\section*{Frozen negative ions in the attachment instability at constant current}

\paragraph{The result.}
Let a discharge carry a fixed current density $J\propto n_eE$, with constant electron mobility, frozen negative ions and detachment closing the steady electron balance. A longitudinal perturbation then varies as $\exp(s_0t)$, with
\begin{equation}
s_0=\nu_a(h_a-1)-\nu_i(h_i-1),\qquad h_j=\frac{d\ln\nu_j}{d\ln E}.
\label{eq:frozen}
\end{equation}
Here $n_e$ is the electron density, $E$ the magnitude of the field, and $\nu_a$ and $\nu_i$ the attachment and ionisation frequencies per electron. Growth requires attachment to rise with the field steeply enough to make $s_0$ positive. We take $h_a>1$ and $h_i>1$ throughout. The assumption to be dropped is that of frozen negative ions; the other premises are kept.

\paragraph{On ``fixed current density''.}
The plasma contains electrons, one species of negative ion and one species of positive ion, with densities $n_e$, $n_-$ and $n_+$, in a gas of fixed density. All quantities depend on time and on the coordinate $x$ along the field, which is the meaning of ``longitudinal''. The electrons drift with constant mobility $\mu$ and do not diffuse, the ions do not move, and the plasma is quasineutral, $n_+=n_e+n_-$. The frequencies $\nu_a$ and $\nu_i$ follow the local field without delay. A negative ion either loses its electron, with a constant frequency $\nu_d$, or recombines with a positive ion, with a constant coefficient $K$. With $\Gamma$ the electron flux, the balances are
\begin{equation}
\begin{aligned}
\frac{\partial n_e}{\partial t}+\frac{\partial\Gamma}{\partial x}&=(\nu_i-\nu_a)n_e+\nu_dn_-,\\
\frac{\partial n_-}{\partial t}&=\nu_an_e-\nu_dn_--Kn_+n_-,\\
\frac{\partial n_+}{\partial t}&=\nu_in_e-Kn_+n_-.
\end{aligned}
\label{eq:balances}
\end{equation}
Subtracting the first two from the third and using quasineutrality leaves $\partial\Gamma/\partial x=0$. The current density $J=e\mu n_eE$, with $e$ the elementary charge, is therefore uniform, and we let the supply hold it constant in time. The transport term drops out, so no wavelength appears in the growth rate. Small changes of field and electron density are tied by
\begin{equation}
\frac{\delta E}{E}=-\frac{\delta n_e}{n_e}.
\label{eq:current}
\end{equation}

\paragraph{On ``detachment closing the steady balance''.}
From here on, symbols without $\delta$ denote steady values, and $\alpha=n_-/n_e$ is the electronegativity. Setting the time derivatives in \eqref{eq:balances} to zero gives
\begin{equation}
\nu_d=\frac{\nu_a-\nu_i}{\alpha},\qquad
Kn_+=\frac{\nu_i}{\alpha},\qquad
Kn_-=\frac{\nu_i}{1+\alpha}.
\label{eq:steady}
\end{equation}
A steady state thus requires $\nu_a>\nu_i$. Each of the three frequencies in \eqref{eq:steady} is an electron frequency divided by $\alpha$ or by $1+\alpha$. The loss of ions is therefore slow on the electron time scale when $\alpha$ is large, and $1/\alpha$ is the small parameter of what follows.

\paragraph{Where the assumption enters.}
Write $u=\delta n_e$ and $v=\delta n_-$. By \eqref{eq:current}, the rate per unit volume of either electron process changes by
\begin{equation}
\delta(\nu_jn_e)=\nu_ju+n_e\nu_jh_j\frac{\delta E}{E}=-\nu_j(h_j-1)\,u.
\label{eq:rate}
\end{equation}
The $h_j$ comes from the change of field and the $-1$ from the change in the number of colliding electrons. The linearised electron balance is
\begin{equation}
\frac{du}{dt}=s_0u+\nu_dv.
\label{eq:u}
\end{equation}
Freezing the negative ions means deleting the term $\nu_dv$, and \eqref{eq:frozen} follows at once. The steady detachment source is retained in this step: by \eqref{eq:steady}, $s_0=\nu_ah_a-\nu_ih_i-\alpha\nu_d$. What is deleted is the modulation of that source.

\paragraph{The equation that the assumption discards.}
To restore the term we need $v$. Linearising the negative-ion balance with \eqref{eq:rate} and $\delta n_+=u+v$ gives
\begin{equation}
\frac{dv}{dt}=-Bu-\gamma v,
\label{eq:v}
\end{equation}
where $B=\nu_a(h_a-1)+Kn_-$ and $\gamma=\nu_d+K(n_++n_-)$. With \eqref{eq:steady} these become
\begin{equation}
B=B_0+\frac{\nu_i}{1+\alpha},\qquad
B_0=\nu_a(h_a-1),\qquad
\gamma=\frac{\nu_a}{\alpha}+\frac{\nu_i}{1+\alpha}.
\label{eq:coefficients}
\end{equation}
Both $B$ and $\gamma$ are positive, and $K$ has dropped out. An excess of electrons lowers the field and with it the production of negative ions; the depleted ions then return fewer electrons by detachment. The restored term is thus a negative feedback.

For $u$ and $v$ proportional to $\exp(st)$, equations \eqref{eq:u} and \eqref{eq:v} have a nonzero solution when
\begin{equation}
(s-s_0)(s+\gamma)+\nu_dB=0,
\label{eq:dispersion}
\end{equation}
with the roots
\begin{equation}
s_\pm=\frac{s_0-\gamma}{2}\pm\frac12\sqrt{(s_0+\gamma)^2-4\nu_dB}.
\label{eq:roots}
\end{equation}
For $s_0>0$ the frozen rate is an upper bound on the growth rate. A real root must make $(s-s_0)(s+\gamma)$ negative, so it lies between $-\gamma$ and $s_0$. A complex root has the real part $(s_0-\gamma)/2$, which is less than $s_0/2$.

\paragraph{The first correction.}
Let $\alpha$ grow at fixed $\nu_a$, $\nu_i$, $h_a$ and $h_i$, with $s_0\neq0$. Then $\nu_d$ is of order $1/\alpha$, $\gamma=(\nu_a+\nu_i)/\alpha+O(\alpha^{-2})$ and $B=B_0+O(\alpha^{-1})$. In the limit, \eqref{eq:dispersion} reduces to $(s-s_0)s=0$, so \eqref{eq:frozen} is the limit of infinite electronegativity. For the root that tends to $s_0$, put $s=s_0+\delta s$:
\begin{equation}
\delta s=-\frac{\nu_dB}{s_0+\delta s+\gamma}.
\label{eq:shift}
\end{equation}
The numerator is already of first order, so we may replace $B$ by $B_0$ and the denominator by $s_0$. Up to terms of order $\alpha^{-2}$ the growth rate is
\begin{equation}
s^{(1)}=s_0-\frac{\nu_dB_0}{s_0}=s_0(1-\eta),\qquad
\eta=\frac{(\nu_a-\nu_i)\,\nu_a(h_a-1)}{\alpha\,s_0^2}.
\label{eq:first}
\end{equation}
The replacements require $\eta\ll1$, $\gamma\ll|s_0|$ and $\nu_i/(1+\alpha)\ll B_0$. The ion damping $\gamma$ does not appear in this correction. Since $B_0=s_0+\nu_i(h_i-1)$ exceeds $s_0$, the first-order term lowers a positive growth rate by more than $\nu_d$. The two roots add up to $s_0-\gamma$, so the second root is $-\gamma+\nu_dB_0/s_0$ to the same order. It is a slow mode, which the single frozen-ion equation does not contain.

\paragraph{On what is frozen.}
Equation \eqref{eq:v} gives the composition of the fast mode:
\begin{equation}
\frac{v}{u}=-\frac{B}{s+\gamma}\;\longrightarrow\;-\frac{B_0}{s_0}
\qquad(\alpha\to\infty).
\label{eq:mode}
\end{equation}
For a growing mode this limit exceeds unity in magnitude. The negative-ion density therefore changes by more than the electron density does, even in the limit in which \eqref{eq:frozen} holds. The positive ions make up the difference, with $\delta n_+/u\to-\nu_i(h_i-1)/s_0$. What vanishes is the ratio of the fractional changes, $(v/n_-)/(u/n_e)=v/(\alpha u)$. The ions are frozen in the sense that their reservoir is large, and the neglected term in \eqref{eq:u} stands to the retained one in the ratio $\nu_dv/(s_0u)=-\eta$ at first order.

\paragraph{On ``$s_0$ positive''.}
Because $\eta$ diverges as $s_0\to0$, the threshold cannot be read from \eqref{eq:first} and must come from \eqref{eq:roots}. The roots are complex in the window
\begin{equation}
|s_0+\gamma|<2\sqrt{\nu_dB},
\label{eq:window}
\end{equation}
whose edges lie at $\eta=1/4$ to leading order in $1/\alpha$. Inside it the perturbation oscillates, and its amplitude varies at the rate $(s_0-\gamma)/2$.

A real quadratic with unit leading coefficient has a root with positive real part if the sum of its roots is positive or their product is negative, and otherwise it has none. Here the sum is $s_0-\gamma$ and the product is $\nu_dB-s_0\gamma$. The criterion for instability with mobile populations of both charges of ion, still at rest in space, is therefore
\begin{equation}
s_0>\min\left(\gamma,\;\frac{\nu_dB}{\gamma}\right).
\label{eq:criterion}
\end{equation}
Both entries are positive, so $s_0>0$ is necessary but no longer sufficient. The first entry is the smaller when $\gamma^2<\nu_dB$, which holds at large $\alpha$ because the two sides are of order $\alpha^{-2}$ and $\alpha^{-1}$. The threshold is then $s_0=\gamma$, and there the roots are $\pm i\omega_c$, with
\begin{equation}
\omega_c=\sqrt{\nu_dB-\gamma^2}.
\label{eq:omega}
\end{equation}
The threshold value of $s_0$ moves by an amount of order $1/\alpha$, whereas the frequency that appears is of order $\alpha^{-1/2}$.

Let $E_f$ be the field at which $s_0=0$ and $E_c$ the field near $E_f$ at which $s_0=\gamma$. Expanding $s_0$ linearly about $E_f$, where its slope is taken to be nonzero, gives to first order
\begin{equation}
\frac{E_c-E_f}{E_f}=\left.\frac{\nu_a+\nu_i}{\alpha\,E\,ds_0/dE}\right|_{E_f}.
\label{eq:fieldshift}
\end{equation}

\paragraph{On the second entry of the criterion.}
At fixed $\nu_d$ and $K$, equations \eqref{eq:steady} give one steady state for each field, with $\alpha=(\nu_a-\nu_i)/\nu_d$ and $n_e=\nu_i/[K\alpha(1+\alpha)]$. Along this family $d\ln\alpha/d\ln E=1+s_0/(\alpha\nu_d)$, and the current $J\propto n_eE$ has the slope
\begin{equation}
\frac{d\ln J}{d\ln E}=1+h_i-\frac{1+2\alpha}{1+\alpha}\left(1+\frac{s_0}{\alpha\nu_d}\right).
\label{eq:slope}
\end{equation}
Multiply by $\nu_i\nu_d$, and use $\nu_i(h_i-1)=B_0-s_0$ together with $\gamma=\nu_d+(1+2\alpha)\nu_i/[\alpha(1+\alpha)]$. The outcome is
\begin{equation}
s_+s_-=\nu_dB-s_0\gamma=\nu_i\nu_d\,\frac{d\ln J}{d\ln E}.
\label{eq:product}
\end{equation}
The condition $s_0>\nu_dB/\gamma$ thus says that the steady current falls as the field rises. On a rising characteristic the instability sets in through the oscillation at $\omega_c$.

\paragraph{A model of water vapour.}
Take the vapour as an ideal gas at $1$~Torr and $300$~K, with molecular density $N=3.22 \times 10^{16}\ \mathrm{cm^{-3}}$. Let attachment proceed by $e+\mathrm{H_2O}\to\mathrm{H^-}+\mathrm{OH}$, and let $\mathrm{H^-}$ be the single negative ion of the model, subject to the processes in \eqref{eq:balances}. We assume the rate laws
\begin{equation}
\nu_j=NA_j\exp(-E_j/E),\qquad h_j=E_j/E,
\label{eq:laws}
\end{equation}
with the assumed parameters $A_a=5 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}$, $E_a=120\ \mathrm{V\,cm^{-1}}$, $A_i=5 \times 10^{-8}\ \mathrm{cm^3\,s^{-1}}$ and $E_i=300\ \mathrm{V\,cm^{-1}}$. We also assume $\nu_d=20\ \mathrm{ms^{-1}}$ and $K=10^{-7}\ \mathrm{cm^3\,s^{-1}}$. All numbers that follow belong to this model and are not properties of real water vapour.

\paragraph{The size of the correction away from threshold.}
At $E=25\ \mathrm{V\,cm^{-1}}$ the model has $\nu_a=132\ \mathrm{ms^{-1}}$, $\nu_i=9.89\ \mathrm{ms^{-1}}$, $h_a=4.80$ and $h_i=12$. The steady state has $\alpha=6.13$ and $n_e=2.26 \times 10^{9}\ \mathrm{cm^{-3}}$, and the ion damping is $\gamma=23.0\ \mathrm{ms^{-1}}$. The frozen rate is $s_0=394.5\ \mathrm{ms^{-1}}$. The first correction lowers it by $6.5$\%, to $s^{(1)}=369.0\ \mathrm{ms^{-1}}$, which is within one percent of the root $s_+=368.8\ \mathrm{ms^{-1}}$. In this mode $v/u=-1.29$, while the ratio of the fractional changes is $-0.210$.

The table follows the steady states to higher field. Fields are in $\mathrm{V\,cm^{-1}}$ and the four rates are in $\mathrm{ms^{-1}}$.
\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$E$ & $\alpha$ & $\eta$ & $s_0$ & $s^{(1)}$ & $\mathrm{Re}\,s_+$ & $\mathrm{Im}\,s_+$\\
\hline
$25$ & $6.1$ & $0.065$ & $394.5$ & $369.0$ & $368.8$ & $0$\\
$28$ & $9.3$ & $0.10$ & $380.4$ & $342.1$ & $340.6$ & $0$\\
$29$ & $10.3$ & $0.16$ & $322.1$ & $272.1$ & $267.6$ & $0$\\
$30$ & $11.1$ & $0.34$ & $226.7$ & $148.7$ & $97.0$ & $31.5$\\
$31$ & $11.7$ & $2.5$ & $87.4$ & $-132.8$ & $25.5$ & $124.8$\\
$32$ & $12.1$ & $2.0$ & $-102.4$ & $100.9$ & $-72.0$ & $141.8$\\
\hline
\end{tabular}
\end{center}
In the first three rows $s^{(1)}$ is within three percent of $s_+$. The last three lie in the window \eqref{eq:window}, which extends from $29.94$ to $33.00\ \mathrm{V\,cm^{-1}}$. In the last two $\eta$ exceeds unity and $s^{(1)}$ has the wrong sign, although $\alpha$ is larger there than in the first row. A large electronegativity therefore does not by itself justify freezing the ions: $\eta$ must be small as well.

\paragraph{The size of the correction at threshold.}
The frozen criterion gives growth below $E_f=31.50\ \mathrm{V\,cm^{-1}}$. For the rate laws \eqref{eq:laws}, $dh_j/d\ln E=-h_j$, so that
\begin{equation}
E\,\frac{ds_0}{dE}=\nu_ah_a(h_a-2)-\nu_ih_i(h_i-2).
\label{eq:derivative}
\end{equation}
Equation \eqref{eq:fieldshift} then gives a relative shift of $-0.67$\%. Solving $s_0=\gamma$ near $E_f$ directly gives $E_c=31.29\ \mathrm{V\,cm^{-1}}$, a shift of $-0.65$\%. At $E_c$ the characteristic rises, with $d\ln J/d\ln E=8.36$, so the first entry of \eqref{eq:criterion} sets this threshold. Between $E_c$ and $E_f$ the frozen formula predicts growth for a perturbation that is damped. In this model, releasing the negative ions moves the threshold near $E_f$ by less than one percent, and there it replaces the aperiodic onset of \eqref{eq:frozen} by an oscillation of frequency $\omega_c/2\pi=21.6$~kHz.

The growth rates $\mathrm{Re}\,s_\pm$ are plotted against the field, together with the frozen rate $s_0$ and the angular frequency $\mathrm{Im}\,s_+$, for the steady states of the model at fixed $\nu_d=20\ \mathrm{ms^{-1}}$. At low field $s_+$ lies just below $s_0$, but it falls away and merges with the slow root $s_-$ at $29.94\ \mathrm{V\,cm^{-1}}$, and the two form a complex pair up to $33.00\ \mathrm{V\,cm^{-1}}$. Their common real part crosses zero at $E_c$, inside this window and slightly below the field $E_f$ at which $s_0$ vanishes.

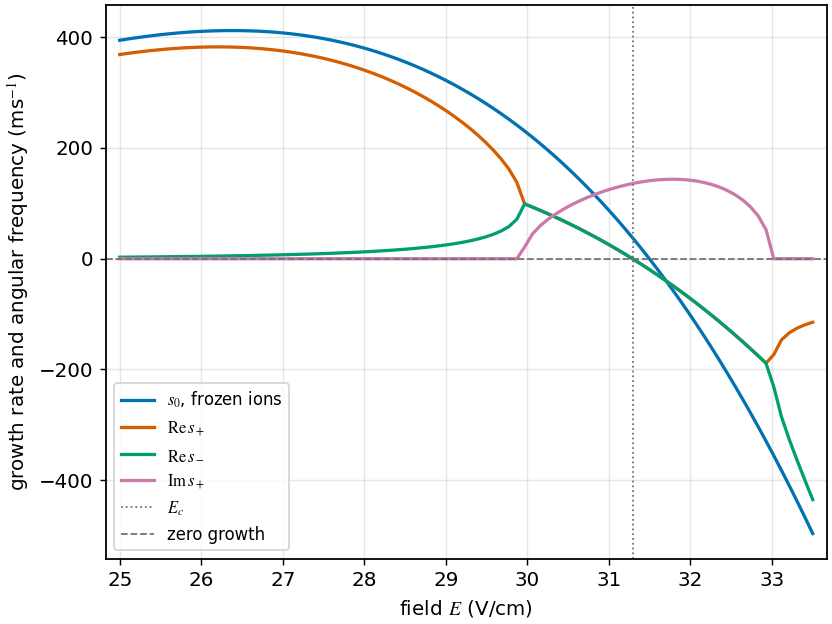

